# Margin comments on the flat-front law for a gas-loaded vapour chamber

**The statement under comment.** A vapour chamber holds $n$ moles of non-condensable gas, swept to the condenser end and resting there at temperature $T_g$. The vapour has temperature $T_v>T_g$, and the vapour core has cross-section $A_v$. The gas blocks the length

$$L_b=\frac{n R_u T_g}{A_v\,\Delta},\qquad \Delta=p_\text{sat}(T_v)-p_\text{sat}(T_g),$$

and leaves $L_a=L_c-L_b$ of the condenser length $L_c$ active, so the active condenser grows as the vapour temperature rises.

**The case.** A thin, strip-shaped water chamber has kept nitrogen after sealing. Its vapour core is 40 mm wide, 0.5 mm thick and 100 mm long, of which the last 60 mm are condenser. It holds 8 × 10⁻⁷ mol of gas, with $T_v=$ 333 K and $T_g=$ 313 K. The water is represented by a model fluid with an assumed saturation pressure $p_0=$ 20 kPa at $T_0=$ 333 K and an assumed constant molar latent heat $\Lambda=$ 43 kJ/mol. The numbers below belong to this model.

**The question.** One condition is changed at a time: vapour temperature, end temperature, core thickness, amount of gas, heat load. One further change shifts both temperatures together. Which way does the front move, and how far?

---

### 1. At "swept to the condenser end"

The phrase stands for these premises:

- The total pressure is uniform along the core.
- The active part contains pure saturated vapour, so the total pressure is $p_\text{sat}(T_v)$.
- The front is sharp, and the blocked part has the uniform temperature $T_g$.
- The wick in the blocked part is wet, so vapour is present there at $p_\text{sat}(T_g)$. Gas pressure and meniscus curvature are taken not to alter this value.
- The gas is ideal and does not dissolve in the liquid.

The gas therefore has the partial pressure $\Delta$, the total minus the vapour's share. Its molar density is $\Delta/(R_uT_g)$. Multiplying by the volume $A_vL_b$ gives $n$, and solving for $L_b$ gives the law.

In the case, $\Delta=$ 12.6 kPa and $L_b=$ 8.27 mm. Dropping $p_\text{sat}(T_g)$ would treat the blocked part as free of vapour and give 5.20 mm, which is too short.

### 2. At "$p_\text{sat}$"

For an ideal vapour, with the liquid's molar volume neglected and $\Lambda$ constant, the Clausius–Clapeyron equation integrates to

$$p_\text{sat}(T)=p_0\exp\!\left[q\left(\frac1{T_0}-\frac1T\right)\right],\qquad q=\frac{\Lambda}{R_u}.$$

Two derivatives serve the comments that follow:

$$p_\text{sat}'=\frac{q}{T^2}\,p_\text{sat},\qquad p_\text{sat}''=p_\text{sat}'\left(\frac{q}{T^2}-\frac2T\right).$$

Here $q=$ 5170 K, which exceeds $2T$ at every temperature used below. The saturation curve is therefore convex there.

### 3. At "grows as the vapour temperature rises"

**Change:** $T_v$ rises by 10 K, while $n$ and $T_g$ stay fixed.

**By reasoning.** The vapour pressure is multiplied by some $r>1$, while the subtracted $p_\text{sat}(T_g)$ stays put. Hence

$$\frac{r\,p_\text{sat}(T_v)-p_\text{sat}(T_g)}{p_\text{sat}(T_v)-p_\text{sat}(T_g)}>r .$$

The gas is compressed by more than the factor $r$, and $L_b$ falls below $1/r$ of its old value. With $r=$ 1.57, the blocked length must drop below 0.636 of what it was.

**By calculation.** $L_b$ goes from 8.27 mm to 4.33 mm, a factor 0.524. The active length grows from 51.7 mm to 55.7 mm.

### 4. At the temptation to use the slope

Differentiating the law at fixed $n$ and $T_g$ gives

$$\frac{\partial\ln L_b}{\partial T_v}=-\sigma,\qquad \sigma=\frac{p_\text{sat}'(T_v)}{\Delta}.$$

The slope at the starting point, multiplied by 10 K, predicts a fall of 74.1 %. The law itself gives 47.6 %. The gap has a definite sign, because with $p=p_\text{sat}(T_v)$

$$\frac{\partial^2}{\partial T_v^2}\frac1\Delta=\frac{p'^2}{\Delta^3}\left[2-\frac{\Delta}{p}\left(1-\frac{2T_v}{q}\right)\right]>0 .$$

The bracket exceeds 1, since $0<\Delta/p<1$ and $0<1-2T_v/q<1$. So $L_b$ is convex in $T_v$, its tangent lies below it, and the slope overstates the retreat of the front.

### 5. At "$T_g$", which appears twice

**Change:** the end temperature rises by 10 K, while $n$ and $T_v$ stay fixed.

**By reasoning.** Both appearances push the same way:

$$\frac{\partial\ln L_b}{\partial T_g}=\frac1{T_g}+\frac{p_\text{sat}'(T_g)}{\Delta}>0 .$$

The first term is thermal expansion of the gas. The second is vapour taking a larger share of a fixed total pressure. For the size, convexity says that $p_\text{sat}(T_g)$ gains at least its initial slope times the step. With $\delta$ for the step,

$$\frac{L_b^\text{new}}{L_b}>\frac{T_g+\delta}{T_g}\;\frac{\Delta}{\Delta-p_\text{sat}'(T_g)\,\delta}.$$

The right side is 1.50.

**By calculation.** $L_b$ grows to 14.1 mm, a factor 1.70. This splits into 1.03 from expansion and 1.65 from the vapour's share. The second factor is the larger one, so an estimate by thermal expansion alone misses the main effect.

### 6. At the unspoken "with $T_g$ held"

**Change:** $T_v$ and $T_g$ both rise by $\delta=$ 10 K.

**By reasoning.** Comments 3 and 5 now pull in opposite directions. To find the winner, write $\Delta$ as the integral of $p_\text{sat}'$ from $T_g$ to $T_v$. The shift multiplies the integrand at each $T$ by

$$m(T)=\left(\frac{T}{T+\delta}\right)^2\exp\frac{q\,\delta}{T(T+\delta)} .$$

This factor decreases with $T$ when $q(2T+\delta)>2T(T+\delta)$, for which $q>2T$ suffices. So $\Delta$ is multiplied by a number between $m(T_v)$ and $m(T_g)$. Including the expansion factor,

$$\frac{T_g+\delta}{T_g\,m(T_g)}<\frac{L_b^\text{new}}{L_b}<\frac{T_g+\delta}{T_g\,m(T_v)} .$$

The bounds are 0.659 and 0.696. Both are below 1, so the front retreats.

**By calculation.** $L_b$ becomes 5.63 mm, a factor 0.680. In this case the active condenser still grows, but by less than when $T_v$ rises alone.

The blocked length climbs ever more steeply when only $T_g$ rises, but falls when both temperatures rise together, and falls further when only $T_v$ rises. The curves show $L_b$ against the rise $\delta$, starting from $T_v=$ 333 K and $T_g=$ 313 K, with the gas amount held at 8 × 10⁻⁷ mol and the vapour core at 40 mm by 0.5 mm.

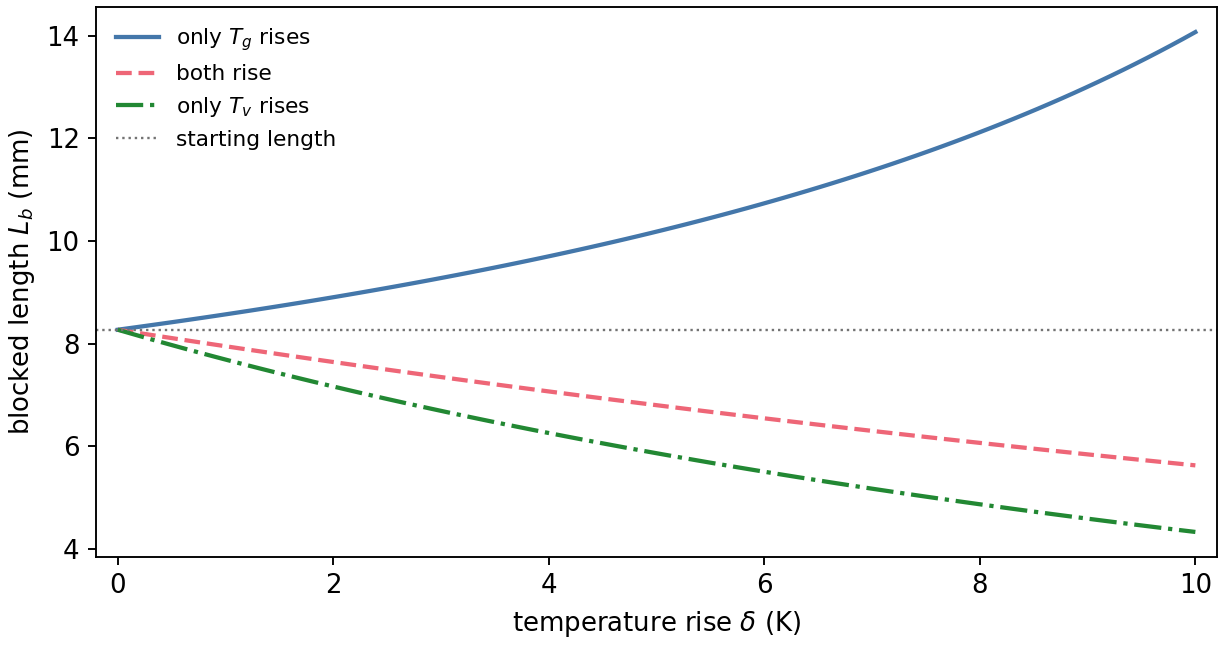

### 7. At "$A_v$"

**Change:** the vapour core is made half as thick, at fixed temperatures.

**By reasoning.** The answer depends on what is kept. If the same $n$ stays inside, half the cross-section needs twice the length. If sealing instead leaves the same nitrogen partial pressure $p_r$ in the core of total length $L$ at temperature $T_s$, then $n=p_rA_vL/(R_uT_s)$, and

$$L_b=L\,\frac{p_r}{\Delta}\,\frac{T_g}{T_s}.$$

The cross-section has cancelled, so the front does not move.

**By calculation.** At fixed $n$, $L_b$ goes from 8.27 mm to 16.5 mm. For $T_s=$ 300 K, the original gas content corresponds to $p_r=$ 0.998 kPa. Keeping this pressure in the thinner core leaves $L_b$ at 8.27 mm.

### 8. At "$n$", when the heat load is fixed

**Change:** the amount of gas doubles, while the chamber must carry the same heat.

The law takes $T_v$ as given, so a second relation is needed. Let heat leave through the active length alone, with a constant conductance $g$ per unit length to a sink at $T_g$:

$$Q=g\,(L_c-L_b)\,\theta,\qquad \theta=T_v-T_g .$$

**By reasoning.** At the old $T_v$, doubled gas shortens the active length, and $Q$ is no longer carried. Both factors on the right increase with $T_v$, so $T_v$ must rise. The rise compresses the gas, hence $L_b$ less than doubles. A larger $\theta$ at the same $Q$ also means a shorter active length, hence $L_b$ does grow. Since $L_b$ stays below twice its old value,

$$\theta_\text{new}<\theta\,\frac{L_c-L_b}{L_c-2L_b},$$

with old values on the right. This limits the rise of $T_v$ to less than 3.81 K.

For a small change, $L_a\,d\theta=\theta\,dL_b$ and $dL_b=L_b(d\ln n-\sigma\,d\theta)$. Eliminating $d\theta$ gives

$$\left.\frac{d\ln L_b}{d\ln n}\right|_Q=\frac{L_a}{L_a+\sigma\theta L_b},$$

which is 0.808 at the starting point, against 1 at fixed $T_v$.

**By calculation.** The conductance cancels when old and new states are compared. $T_v$ rises by 2.44 K, and $L_b$ reaches 13.9 mm, a factor 1.68. Halving the thickness at fixed $n$ and fixed $Q$ gives the same result, because the law contains $n$ and $A_v$ through $n/A_v$.

### 9. At "so", read as a feedback

**Change:** the heat load rises by half, while $n$ and $T_g$ stay fixed.

**By reasoning.** $T_v$ must rise, and the front then retreats. The longer active part shares the load, so $\theta$ rises by less than half. The active length cannot exceed $L_c$, so

$$\frac32\,\theta\,\frac{L_a}{L_c}<\theta_\text{new}<\frac32\,\theta .$$

This places $\theta_\text{new}$ between 25.9 K and 30 K.

**By calculation.** $\theta$ goes from 20 K to 28.1 K, and $L_b$ shrinks to 4.83 mm. The resistance $\theta/Q$ falls to 0.938 of its old value.

### 10. At "active condenser", when there is none

The law needs $L_b<L_c$. Setting $L_b=L_c$ gives the vapour temperature $T_\text{on}$ at which the condenser starts to open:

$$p_\text{sat}(T_\text{on})=p_\text{sat}(T_g)+\frac{nR_uT_g}{A_vL_c},\qquad \frac1{T_\text{on}}=\frac1{T_0}-\frac1q\ln\frac{p_\text{sat}(T_\text{on})}{p_0}.$$

**Change:** the amount of gas doubles, at fixed $T_g$.

**By reasoning.** The required pressure excess over $p_\text{sat}(T_g)$ doubles. On a convex saturation curve, the corresponding temperature excess $T_\text{on}-T_g$ grows, but less than twofold.

**By calculation.** The excess goes from 4.03 K to 7.45 K. Between $T_g$ and $T_\text{on}$ the whole condenser is blocked, and the heat relation of comment 8 gives no heat flow. Above $T_\text{on}$, each rise of $T_v$ at fixed $n$ and $T_g$ lengthens the active part.